\section*{Node conservation and correlation rules for two Coulomb centres}

\subsection*{Conventions}

One electron moves in the field of two fixed point charges $Z_1,Z_2>0$ at distance $R$. The treatment is non-relativistic, in atomic units ($a_0$ for length, $E_{\mathrm h}$ for energy). $E$ is the electronic energy; the repulsion $Z_1Z_2/R$ of the nuclei is left out. With distances $r_1,r_2$ from the nuclei,
\begin{equation}
\xi=\frac{r_1+r_2}{R}\ge 1,\qquad \eta=\frac{r_1-r_2}{R}\in[-1,1],\qquad \psi=X(\xi)\,Y(\eta)\,e^{im\varphi}.
\end{equation}
The numbers of zeros of $X$ in $\xi>1$ and of $Y$ in $-1<\eta<1$ are $n_\xi$ and $n_\eta$. The united atom ($R\to0$) has charge $Z_1+Z_2$ and quantum numbers $n,l,m$. For the separated atoms ($R\to\infty$), let the $z$ axis at the host nucleus point to the other nucleus. Then $n_1$ counts zeros in $r-z$, $n_2$ counts zeros in $r+z$, and the principal quantum number is $n'=n_1+n_2+|m|+1$.

\subsection*{Rules}

Along each level $n_\xi$, $n_\eta$ and $m$ keep their values for all $R$, and
\begin{equation}
n_\xi=n-l-1=n_1,\qquad n_\eta=l-|m| .
\label{eq:ua}
\end{equation}
For $Z_1=Z_2$, $n_\eta=2n_2$ or $2n_2+1$, for $Y$ even or odd in $\eta$. For $Z_1\ne Z_2$,
\begin{equation}
n_\eta=n_2+N,
\label{eq:rank}
\end{equation}
where $N$ is the number of deeper states on the other ion with the same $n_1$ and $|m|$. If two states on different ions have the same energy at $R=\infty$, the one on the weaker charge counts as deeper. The promotion is therefore
\begin{equation}
\Delta n=n-n'=n_\eta-n_2 .
\label{eq:prom}
\end{equation}

\subsection*{Question}

In H$_2^+$ the level $2p\sigma_u$ has $n_\xi=0$, $n_\eta=1$, hence $n_1=n_2=0$ and $n'=1$. The level $4f\sigma_u$ has $n_\xi=0$, $n_\eta=3$, hence $n_1=0$, $n_2=1$ and $n'=2$. Their promotions are 1 and 2. Let
\begin{equation}
W=E(R\to0)-E(R\to\infty)=\frac12\left[\frac{Z_{\mathrm h}^2}{n'^2}-\frac{(Z_1+Z_2)^2}{n^2}\right],
\label{eq:W}
\end{equation}
with $Z_{\mathrm h}$ the charge of the host nucleus. How do $\Delta n$ and $W$ respond when one of the following is changed?

(a) The parity is reversed, with $n_1,n_2,m$ kept.

(b) In the shell $n'=2$, the node is moved from $n_2$ to $n_1$, with odd $Y$ kept.

(c) One charge is raised or lowered by an assumed small amount $\delta=0.2$, with $n_\xi,n_\eta,m$ kept.

(d) One proton is replaced by a lithium nucleus, $Z_2=3$, while the electron still starts on the remaining proton with the same $n_1,n_2,m$.

\subsection*{Answer by reasoning}

By \eqref{eq:W}, $W$ is zero when $n=n'(Z_1+Z_2)/Z_{\mathrm h}$ and negative when $n$ is smaller. In H$_2^+$ this threshold is $2n'$. Both initial levels meet it: $n$ doubles, the charge doubles, and $W=0$.

(a) An even $Y$ has one node less. Thus $\Delta n$ falls by 1, $n=2n'-1$ lies below the threshold, and $W<0$.

(b) A node in $n_2$ costs two nodes in $n_\eta$, a node in $n_1$ costs one in $n_\xi$. Moving it lowers $n$ from 4 to 3, so $\Delta n$ falls by 1 and $W<0$. The united shell is that of the even partner of $4f\sigma_u$, so $W$ is the same as there.

(c) Let the electron start on the weaker charge $Z_w$, with $n_1=m=0$, and let $Z_s$ be the stronger charge. The deeper states on the other ion have principal quantum numbers $1,2,\dots$ below $n'Z_s/Z_w$, so
\begin{equation}
n=n'+\left\lceil n'\frac{Z_s}{Z_w}\right\rceil-1<n'\,\frac{Z_w+Z_s}{Z_w}.
\label{eq:ceil}
\end{equation}
Hence $W<0$ for every imbalance. A small imbalance gives $n=2n'$, so $\Delta n$ stays as it was, and the electron starts on the weaker ion. If a charge is raised, this is the unchanged ion; if it is lowered, it is the changed one. Both signs of the change lower $W$, to first order by $\delta/(2n'^2)$.

(d) Equation \eqref{eq:ceil} holds here too. For $n'=1$, two lithium states are deeper and the third is the tie, which lies higher. For $n'=2$, five are deeper and the sixth is the tie. Thus $\Delta n$ rises to 2 and 5, yet $W<0$, because the larger united charge outweighs the larger promotion.

\subsection*{Answer by calculation}

For (a), \eqref{eq:W} gives
\begin{equation}
W=\frac12\left[\frac1{n'^2}-\frac4{(2n'-1)^2}\right].
\end{equation}
For (c), with $n=2n'$,
\begin{equation}
W_+=-\frac{4\delta+\delta^2}{8n'^2},\qquad W_-=-\frac{4\delta-3\delta^2}{8n'^2},
\label{eq:delta}
\end{equation}
for the raised and the lowered charge. For (d), $n=n'(1+Z_2)-1$. The values of $W$ in $E_{\mathrm h}$ follow.

\begin{center}
\begin{tabular}{lllll}
Change & from $n'=1$ & $W$ & from $n'=2$ & $W$\\ \hline
none & $2p\sigma_u$ & $0$ & $4f\sigma_u$ & $0$\\
(a) even $Y$ & $1s\sigma_g$ & $-1.50$ & $3d\sigma_g$ & $-0.0972$\\
(b) node moved & -- & -- & $3p\sigma_u$ & $-0.0972$\\
(c) charge $1.2$ & $2p\sigma$ & $-0.105$ & $4f\sigma$ & $-0.0262$\\
(c) charge $0.8$ & $2p\sigma$ & $-0.0850$ & $4f\sigma$ & $-0.0213$\\
(d) charge $3$ & $3d\sigma$ & $-0.389$ & $7i\sigma$ & $-0.0383$
\end{tabular}
\end{center}

All changes lower $W$, as predicted. The promotion falls in (a) and (b), stays in (c) and rises in (d).

Both curves have a kink at equal charges, where $W$ reaches its maximum of zero, and a raised charge lowers $W$ more than one lowered by the same amount. Plotted is $W$ for change (c) against the changed charge, with the other charge fixed at 1, $n_1=m=0$ and $n=2n'$; the electron starts on the weaker charge. The drop is smaller for $n'=2$ than for $n'=1$.

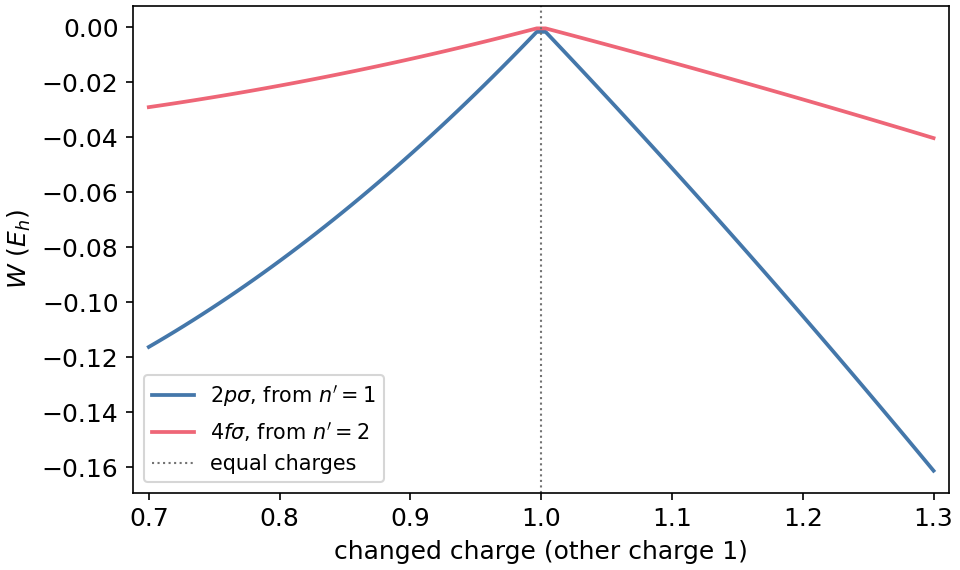

\subsection*{Proof of the rules}

\textbf{Separation.} Put $q=R(Z_1+Z_2)$ and $p^2=-R^2E/2$. Since $r_1=R(\xi+\eta)/2$ and $r_2=R(\xi-\eta)/2$, multiplying the Schr\"odinger equation by $-R^2(\xi^2-\eta^2)/2$ separates it into
\begin{align}
\bigl[(\xi^2-1)X'\bigr]'+\Bigl[-A-p^2(\xi^2-1)+q\xi-\frac{m^2}{\xi^2-1}\Bigr]X&=0,\label{eq:xi}\\
\bigl[(1-\eta^2)Y'\bigr]'+\Bigl[A-p^2(1-\eta^2)-R(Z_1-Z_2)\eta-\frac{m^2}{1-\eta^2}\Bigr]Y&=0.\label{eq:eta}
\end{align}

\textbf{One level for each set of nodes.} For given $p$ and $R$, \eqref{eq:eta} is a Sturm--Liouville problem with simple eigenvalues $A_0<A_1<\dots$, and the $k$-th eigenfunction has $k$ interior zeros. Likewise \eqref{eq:xi} has simple eigenvalues $\mu_0<\mu_1<\dots$ of $-A$, numbered by the zeros of $X$. A bound state requires
\begin{equation}
G(p)=A_{n_\eta}(p)+\mu_{n_\xi}(p)=0 .
\label{eq:G}
\end{equation}
Both terms increase with $p^2$, because $1-\eta^2$ and $\xi^2-1$ are positive inside the intervals.

For $p\to0$, take $n_\xi+1$ trial functions of $\xi/L$ with disjoint supports. Their kinetic terms stay bounded while $-q\xi$ gives a term proportional to $-L$, and $L$ can be chosen as large as desired. So $\mu_{n_\xi}\to-\infty$, while $A_{n_\eta}$ stays bounded. For large $p$, put $t=\xi-1$. The operator $-\frac{d}{dt}2t\frac{d}{dt}+2p^2t$ has the nodeless eigenfunction $e^{-pt}$ with eigenvalue $2p$, and $p^2t^2-qt\ge-q^2/(4p^2)$. Therefore
\begin{equation}
\mu_0\ge 2p-q-\frac{q^2}{4p^2},\qquad A_0\ge-R|Z_1-Z_2| ,
\end{equation}
and $G$ becomes positive. Hence \eqref{eq:G} has one root for each $(n_\xi,n_\eta,|m|)$. The root varies continuously with $R$, which proves node conservation. Since $A_k$ grows with $k$, the root $p$ falls and $E$ rises with $n_\eta$ at fixed $n_\xi,|m|,R$.

\textbf{United atom.} For $R\to0$, $p\to0$ and \eqref{eq:eta} becomes the associated Legendre equation: $A=l(l+1)$, with $l-|m|$ zeros. With $r=R\xi/2$, \eqref{eq:xi} becomes the radial equation for charge $Z_1+Z_2$, with $n-l-1$ zeros. This is \eqref{eq:ua} for the united atom.

\textbf{Separated atoms.} Let $\kappa=\sqrt{-2E}=2p/R$. Near nucleus 1, $u=R(\xi-1)\to r-z$ and $v=R(\eta+1)\to r+z$. For $R\to\infty$, \eqref{eq:xi} turns into
\begin{equation}
(uX')'+\Bigl[-\frac{\kappa^2u}{4}+\frac{q-A}{2R}-\frac{m^2}{4u}\Bigr]X=0,\qquad \frac{q-A}{2R}=\kappa\Bigl(n_1+\frac{|m|+1}{2}\Bigr),
\end{equation}
with solutions $u^{|m|/2}e^{-\kappa u/2}L_{n_1}^{|m|}(\kappa u)$. Thus $n_\xi=n_1$. Equation \eqref{eq:eta} takes the same form in $v$, with
\begin{equation}
\frac{A+R(Z_1-Z_2)}{2R}=\kappa\Bigl(n_2+\frac{|m|+1}{2}\Bigr).
\end{equation}
The sum of the two conditions is $Z_1=\kappa n'$, the level of ion 1. At $\eta=1$ the charges exchange roles. The term $p^2(1-\eta^2)$ is of order $R^2$ and confines $Y$ to the two ends, so the limiting spectrum is the union of the two ladders.

For unequal charges, $E$ rises with $n_\eta$ at fixed $n_1,|m|$. So $n_\eta$ is the number of deeper levels in the joint ladder: $n_2$ on the same ion and $N$ on the other. This is \eqref{eq:rank}. In a tie, the field of the other ion shifts the levels on the weaker and the stronger charge by $-Z_s/R$ and $-Z_w/R$. The next term is of order $R^{-2}$, so at large $R$ the level on the weaker charge is deeper.

For equal charges the ladders coincide. Their $n_2$-th pair has the indices $2n_2$ and $2n_2+1$, and reflection symmetry makes the first member even and the second odd.

\subsection*{Check at finite distance}

For \eqref{eq:eta} with $m=0$, use normalised Legendre polynomials $\hat P_k$, for which
\begin{equation}
\eta\hat P_k=b_{k+1}\hat P_{k+1}+b_k\hat P_{k-1},\qquad b_k=\frac{k}{\sqrt{4k^2-1}} .
\end{equation}
For \eqref{eq:xi}, use $\sqrt{2p}\,e^{-pt}L_i(2pt)$. The operator $-\frac{d}{d\xi}(\xi^2-1)\frac{d}{d\xi}+p^2(\xi^2-1)$ then has the elements
\begin{equation}
B_{ii}=2i^2+2i+1+p(4i+2),\qquad B_{i,i+1}=B_{i+1,i}=-(i+1)^2,
\end{equation}
and no others. The bases hold 60 and 20 functions. For equal charges, $p$ and $n_\eta$ fix $A$, and \eqref{eq:xi} is an eigenvalue problem for $q=2R$. Its lowest root has $n_\xi=0$ and gives $E=-2p^2/R^2$.

\begin{center}
\begin{tabular}{lllll}
 & $2p\sigma_u$: $R/a_0$ & $E/E_{\mathrm h}$ & $4f\sigma_u$: $R/a_0$ & $E/E_{\mathrm h}$\\ \hline
$p=0.05$ & $0.0999$ & $-0.501$ & $0.200$ & $-0.125$\\
$p=1$ & $1.76$ & $-0.648$ & $3.89$ & $-0.132$\\
$p=25$ & $49.0$ & $-0.520$ & $96.0$ & $-0.136$
\end{tabular}
\end{center}

With fixed nodes, the first row approaches the united-atom values $-1/2$ and $-1/8$. In the last row, $E+1/R$ approaches the same two numbers, now as levels of the separated atom. The middle row lies below both limits.

For change (d), take $R=100\,a_0$ and $n_\xi=0$. In an interval of half-width $0.01\,E_{\mathrm h}$ about $-1/2-Z_2/R$, $G$ for $n_\eta=2$ passes from positive to negative as $E$ rises. About $-1/8-Z_2/R$, $G$ for $n_\eta=6$ does the same. The two proton levels thus carry the node numbers of $3d\sigma$ and $7i\sigma$.